# When is classical vibration good enough?

In a model semiconductor at fixed volume, vibrations of energy $\hbar\omega=50$ meV shift the band gap by $c\langle q^2\rangle$: this model's coupling, $c=-50$ meV, times the mean square displacement in (a). Classically, at temperature $T$, that is $ckT/\hbar\omega$ ($k$: Boltzmann's constant), dashed in (b).

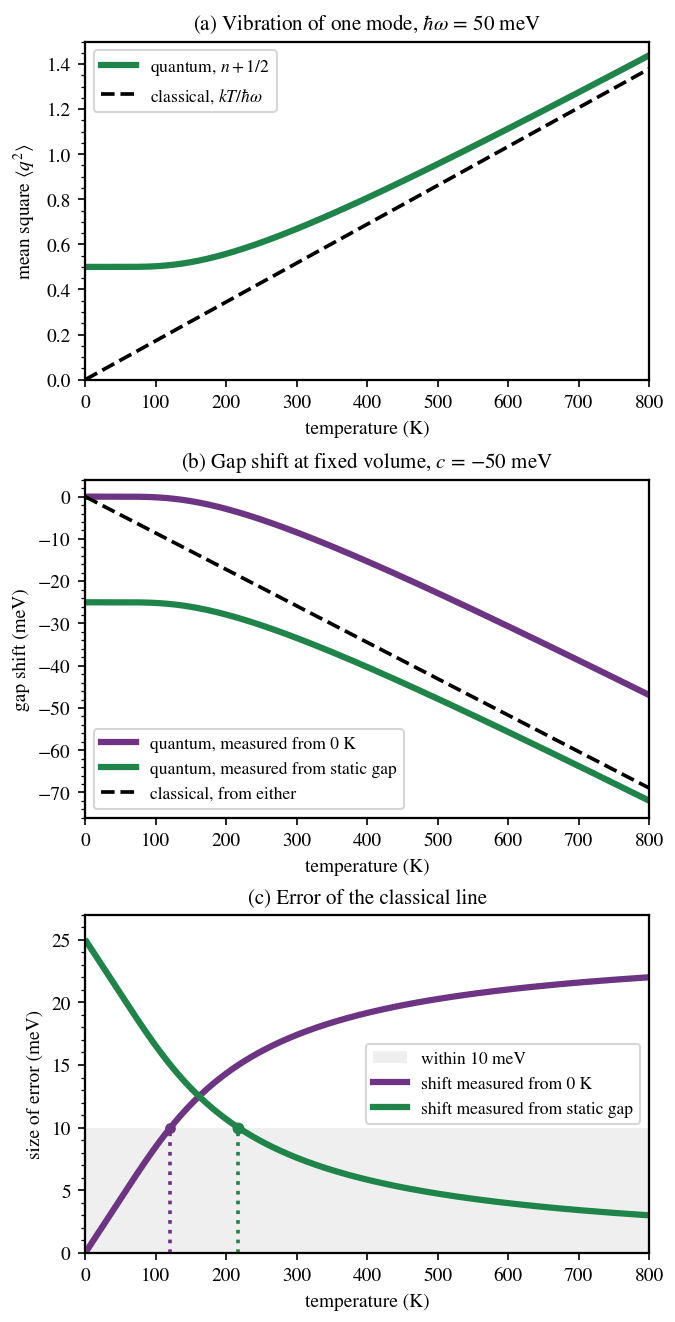

You need the shift to within 10 meV, measured from the static gap (atoms at rest) or from the true gap at 0 K. Up to 800 K, where does the classical formula suffice?

- **A.** For both, above about 220 K
- **B.** For both, below about 120 K
- **C.** For both, between about 120 and 220 K
- **D.** From the static gap, above about 220 K; from 0 K, below about 120 K

## Answer: D

**A** fails for the shift from 0 K. In (b), the hot dashed line approaches green but not purple. The constant distance between green and purple is the zero-point shift, which classical atoms lack.

**B** fails for the static gap, because that missing shift matters most in the cold.

**C** fails twice: in (c), both curves lie above the grey band there, even where they cross.

The cold range in D is a modest success. At 100 K, compare dashed with purple in (b): predicting no change would be more accurate than the formula.